# Predicting the strength of an indented silica wafer

A sharp contact leaves a half-penny crack in a model fused-silica wafer. The wafer is then pulled in tension until it breaks. **How does its strength respond, in sign and size, when one condition is changed?** The changes are:

1. The contact load is multiplied by 8.
2. The toughness is multiplied by 1.2.
3. Part of the residual opening force is removed after the contact.
4. The crack is lengthened before the tensile test.
5. A uniform compressive stress is added to the surface.

Pause at each **Predict** line and commit to an answer before reading on.

## The model and its premises

The crack is a half disc of radius $c$, with its straight edge on the surface. The applied stress $s$ is positive in tension and uniform over the crack. The contact load is $P$. After unloading, the deformed zone under the contact still wedges the crack open. The stress intensity factor is taken as

$$K(c)=Y s\sqrt{c}+\frac{xP}{c^{3/2}} .$$

The first term comes from the applied stress and the second from the residual wedge. The numbers $Y$ and $x$ are dimensionless and independent of $c$, which presumes a wafer thick and wide compared with the crack. One value of $K$ represents the whole crack front.

The crack grows when $K$ reaches the toughness $K_c$ and stays at rest when $K<K_c$. After the contact, with $s=0$, it has come to rest at $K=K_c$. The stress is then raised slowly, and strength means the highest stress the wafer carries.

The reference case has a contact load of 1 N. Its assumed parameters are $K_c=$ 0.75 MPa m$^{1/2}$, $Y=$ 1.2 and $x=$ 0.05. The numerical results therefore belong to this model wafer.

## First step: where does the crack start?

**Predict:** with no applied stress, does the wedge's contribution to $K$ rise or fall as the crack grows?

It falls, as $c^{-3/2}$. The crack therefore comes to rest where $xP/c_0^{3/2}=K_c$, which gives

$$c_0=\left(\frac{xP}{K_c}\right)^{2/3}.$$

For the reference wafer, $c_0=$ 16.4 µm.

**Predict:** the crack is already at $K=K_c$. Will the smallest applied tension break the wafer?

Added tension makes the crack grow, but growth weakens the wedge term. To see which effect wins, set $K=K_c$ and solve for the stress that holds the crack in equilibrium at length $c$:

$$s(c)=\frac{K_c}{Y\sqrt c}-\frac{xP}{Y c^2}
=\frac{K_c}{Y\sqrt c}\left[1-\left(\frac{c_0}{c}\right)^{3/2}\right].$$

Its slope is

$$\frac{ds}{dc}=\frac{4xP-K_c c^{3/2}}{2Yc^3}.$$

The slope is positive for short cracks: each further step of growth needs more stress. It vanishes at

$$c_m=\left(\frac{4xP}{K_c}\right)^{2/3}=4^{2/3}c_0$$

and is negative beyond that length.

The same conclusion follows from stability at fixed stress. Differentiate $K$ with $s$ held constant, then insert the equilibrium stress:

$$\left.\frac{\partial K}{\partial c}\right|_{s}
=\frac{K_c c^{3/2}-4xP}{2c^{5/2}}.$$

Below $c_m$ this derivative is negative, so a small advance lowers $K$ below $K_c$ and the crack stops. Above $c_m$ it is positive, so an advance raises $K$ and the crack runs. Thus the smallest tension starts stable growth, and failure comes at $c_m$.

A steep rise from zero stress at $c_0$ leads to a peak at $c_m$, beyond which the curve falls much more gently. It shows the equilibrium stress $s(c)$ of the reference wafer, with $P=$ 1 N, $K_c=$ 0.75 MPa m$^{1/2}$, $Y=$ 1.2 and $x=$ 0.05 held fixed. Growth is stable on the rising side and unstable on the falling side.

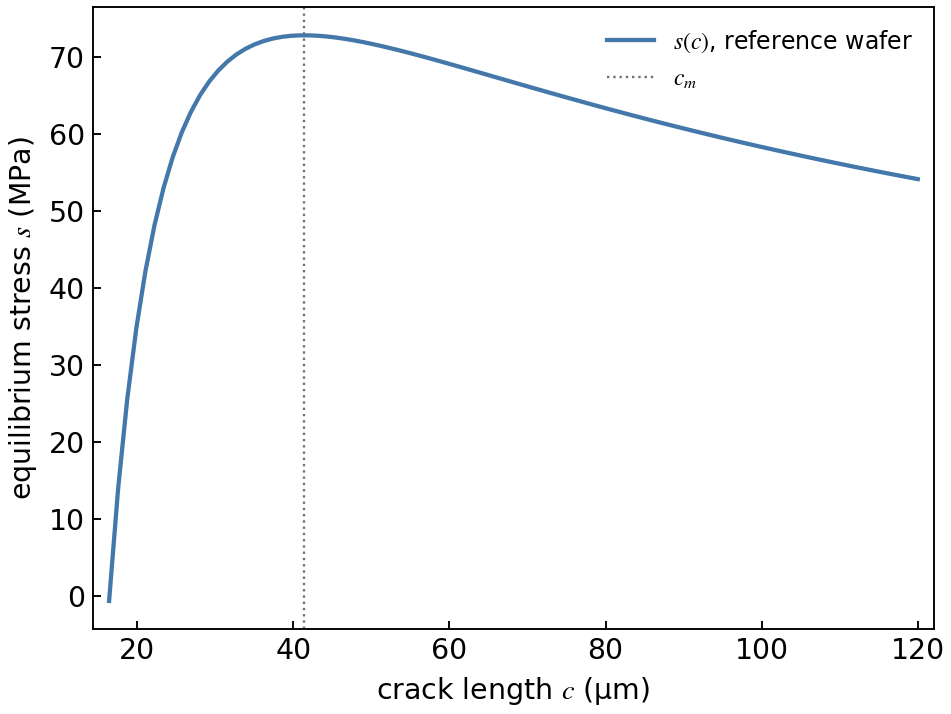

## Second step: the strength

**Predict:** at the point of failure, what share of $K_c$ does the wedge supply?

Since $c_m^{3/2}=4xP/K_c$, the wedge supplies $K_c/4$. The applied stress supplies the other three quarters:

$$Y s_m\sqrt{c_m}=\frac34K_c,
\qquad
s_m=\frac{3K_c}{4Y\sqrt{c_m}} .$$

Inserting $c_m$ puts all the parameters in view:

$$s_m=\frac{3}{4^{4/3}}\,\frac{K_c^{4/3}}{Y\,(xP)^{1/3}} .$$

The reference crack grows stably from 16.4 µm to 41.4 µm and fails at $s_m=$ 72.8 MPa. We can now change one condition at a time.

## Change 1: a heavier contact

The load is multiplied by 8, while $K_c$, $Y$ and $x$ stay as they were.

**Predict:** does the strength fall by the same factor as the load rises, or by a smaller one?

**Reasoning.** A heavier contact makes a longer crack, so the strength falls. Two powers soften the response. The critical length rises as $P^{2/3}$, and strength varies as the inverse square root of that length. Together they give $P^{-1/3}$.

**Calculation.** The critical length is multiplied by

$$\left(\frac{P'}{P}\right)^{2/3}=\ 4,$$

and the strength by

$$\left(\frac{P'}{P}\right)^{-1/3}=\ 0.500.$$

The new critical length is 166 µm and the new strength is 36.4 MPa.

The wedge still supplies one quarter of $K_c$ at failure, because that share contains no $P$. The heavier contact lowers the strength through the crack length at which this balance is reached.

## Change 2: a tougher wafer

Return to the reference load. The toughness is multiplied by 1.2 before the contact is made, and $x$ and $Y$ are held fixed.

**Predict:** is the relative gain in strength smaller than, equal to or larger than the relative gain in toughness?

**Reasoning.** At a fixed critical length, strength would rise in proportion to $K_c$. But the critical length also shrinks, as $K_c^{-2/3}$. The applied stress must still supply three quarters of $K_c$ at failure, and at a shorter critical length this takes a higher stress, which adds a factor $K_c^{1/3}$. The two gains multiply to $K_c^{4/3}$, so the relative gain in strength is the larger one.

**Calculation.** The strength is multiplied by

$$\left(\frac{K_c'}{K_c}\right)^{4/3}=\ 1.28.$$

It rises from 72.8 MPa to 92.9 MPa. The toughness gain is 20 percent and the strength gain is 27.5 percent.

## Change 3: relief after the contact

Now let a treatment after the contact reduce the wedge term from $xP$ to $\lambda xP$, with $0\le\lambda\le1$. The treatment leaves the crack length at $c_0$ and does not change $K_c$ or $Y$.

**Predict:** the strength formula contains $(xP)^{-1/3}$. Does complete relief, $\lambda=0$, make the strength infinite?

**Reasoning.** It cannot, because a crack of length $c_0$ is still there. The power law describes a peak of $s(c)$ that the crack reaches by growing. After relief, that peak lies at

$$c_m(\lambda)=(4\lambda)^{2/3}c_0 .$$

If $\lambda>1/4$, the peak lies beyond $c_0$. The crack first grows stably to it, and the power law applies. If $\lambda<1/4$, the peak lies at a length the crack has already passed. The crack then runs as soon as it starts.

**Calculation.** For $\lambda\ge1/4$ the ratio of the new strength to the reference strength is

$$\frac{s_\lambda}{s_m}=\lambda^{-1/3}.$$

For $\lambda\le1/4$, the starting condition at $c_0$ is $Ys_\lambda\sqrt{c_0}+\lambda K_c=K_c$. Hence

$$s_\lambda=\frac{(1-\lambda)K_c}{Y\sqrt{c_0}},
\qquad
\frac{s_\lambda}{s_m}=\frac{4^{4/3}}{3}(1-\lambda).$$

The second ratio uses $\sqrt{c_m/c_0}=4^{1/3}$. At $\lambda=1/4$ both branches give $4^{1/3}$, so the strength is continuous there.

Try two cases:

- With $\lambda=$ 0.5, stable growth remains. The strength is multiplied by 1.26 and becomes 91.8 MPa.
- With $\lambda=$ 0.1, stable growth is gone. The strength is multiplied by 1.90 and becomes 139 MPa. The power law, used outside its branch, would have given the larger factor 2.15.

Complete relief multiplies the strength by $4^{4/3}/3=$ 2.12. This is the largest gain that relief can give at fixed crack length, since $1-\lambda$ is greatest at $\lambda=0$.

## Change 4: a longer crack before the test

Restore the full wedge term. Suppose that the crack is lengthened from $c_0$ to $c_1=m c_0$ before the tensile test, with $xP$, $K_c$ and $Y$ unchanged.

**Predict:** if the crack length is multiplied by 2, how much strength is lost?

**Reasoning.** Compare the new length with the critical length, which is $4^{2/3}=$ 2.52 times $c_0$. A factor of 2 leaves the crack short of $c_m$. The lengthened crack has to wait for a higher stress before it starts, but it then follows the same equilibrium curve to the same peak. The strength does not change.

With a factor of 4, the crack is already beyond the peak. It runs when it starts, at a stress on the falling part of the curve, so the strength is reduced.

**Calculation.** The stress at which the lengthened crack starts is

$$s(c_1)=\frac{K_c}{Y\sqrt{mc_0}}\left(1-m^{-3/2}\right).$$

For $m=$ 2, growth starts at 70.5 MPa. This lies below the peak, so the crack grows stably and the wafer fails at the unchanged 72.8 MPa.

For $m=$ 4, the starting stress is also the strength: 67.4 MPa. It is the reference strength multiplied by 0.926.

**Predict:** why does the larger extension not reduce the strength by the factor $m^{-1/2}$?

There are two reasons. The reference wafer fails at $c_m$ and not at $c_0$, so part of the extension would have occurred during the test anyway. The longer crack also receives less help from the wedge, whose share of $K_c$ at the start is $m^{-3/2}$.

## Change 5: uniform surface compression

Return to the reference contact, but place the surface under a uniform compressive stress of magnitude $s_R=$ 20 MPa before the contact. It extends over the whole crack depth, remains during the test and leaves $x$, $Y$ and $K_c$ unchanged. Superposition gives

$$K=Y(s-s_R)\sqrt c+\frac{xP}{c^{3/2}} .$$

**Predict:** does compression multiply the strength by a factor or add a stress to it? Does it move the critical length?

**Reasoning.** The crack responds to the net stress $s-s_R$. This difference takes the place of $s$ in the earlier derivation. The critical length is therefore unchanged, and the net stress at failure is still $s_m$. The applied stress must first cancel the compression, so the new strength is

$$s_f=s_m+s_R .$$

The starting crack also needs a check. At $s=0$, compression lowers $K$ at every length, so the crack comes to rest at a length below $c_0$. That length is below $c_m$, and the crack can still grow stably to the peak.

**Calculation.** The starting length falls from 16.4 µm to 15.2 µm. The critical length stays at 41.4 µm, and the strength rises from 72.8 MPa to 92.8 MPa.

**Predict:** keep this compression and multiply the contact load by 8, as in Change 1. Is the strength again multiplied by 0.500?

**Reasoning.** The load acts on the term $s_m$ and leaves $s_R$ alone. Since part of the strength is unaffected, the relative loss is smaller.

**Calculation.** The ratio of the two strengths is

$$\frac{s_m(P'/P)^{-1/3}+s_R}{s_m+s_R}=\ 0.608.$$

The strength falls from 92.8 MPa to 56.4 MPa. The law $P^{-1/3}$ now describes the net stress $s_f-s_R$, rather than the applied stress at failure.

## Check your predictions

Each row changes the reference wafer in one way.

| Change | Strength (MPa) | Ratio to reference |
|---|---:|---:|
| None | 72.8 | 1 |
| Contact load multiplied by 8 | 36.4 | 0.500 |
| Toughness multiplied by 1.2 | 92.9 | 1.28 |
| Wedge reduced to $\lambda=$ 0.5 | 91.8 | 1.26 |
| Wedge reduced to $\lambda=$ 0.1 | 139 | 1.90 |
| Crack lengthened by factor 2 | 72.8 | 1 |
| Crack lengthened by factor 4 | 67.4 | 0.926 |
| Compression of 20 MPa added | 92.8 | 1.27 |

The rows follow from two questions. Where is the peak of the equilibrium stress after the change? Does the crack start before that peak or beyond it? If it starts before the peak, the peak sets the strength. If it starts beyond the peak, the starting stress does.